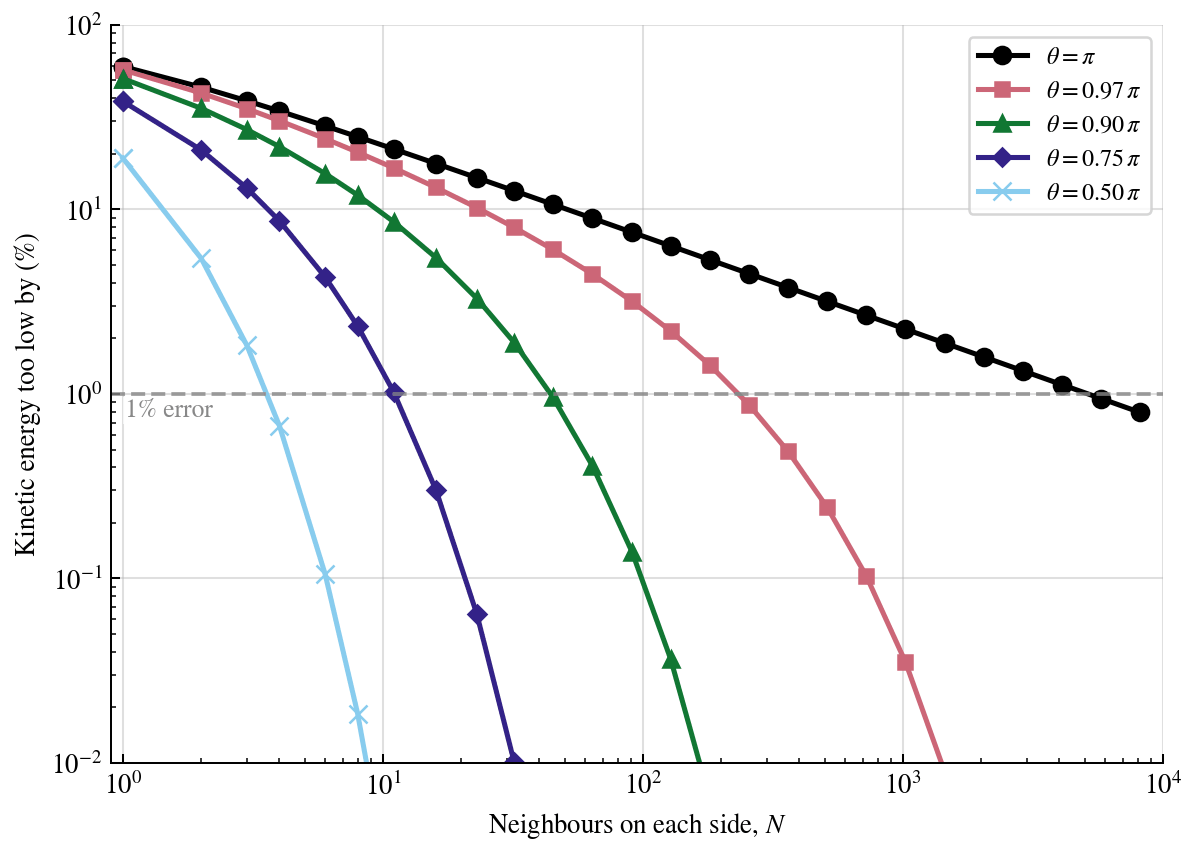

**1. For a plane wave $e^{ikx}$ on a uniform grid of spacing $h$, with $\theta=kh$, what does halving the error cost at $\theta=\pi$?**

Four times the neighbours. The black line falls from about 18% at $N=16$ to 2.2% at $N=1024$: a factor of 8 for 64 times the width, hence $N^{-1/2}$. This is the central stencil of maximal order, $2N$.

**2. Green lies at roughly a fifth of black at $N=23$. Where should salmon do the same?**

Near $N=256$. The terms omitted by the stencil, $m>N$, carry $\sin^{2m}(\theta/2)\approx e^{-m\delta^2/4}$, with $\delta=\pi-\theta$. Suppression relative to black is therefore governed mainly by $N\delta^2$. Going from $\delta=0.10\pi$ to $0.03\pi$ multiplies the required $N$ by $(10/3)^2\approx11$. The figure agrees: $0.87/4.5\approx0.19$, against $3.3/15=0.22$ for green.

**3. Why, then, are their 1% crossings only a factor of about 5 apart?**

A fixed error isn't a fixed suppression. Green crosses near $N=45$, where black is still at 11%, so it needs an elevenfold suppression. Salmon crosses near 240, where black has already dropped to about 4.6%, so a factor of 4.6 is enough. The slow $N^{-1/2}$ decay does part of the work.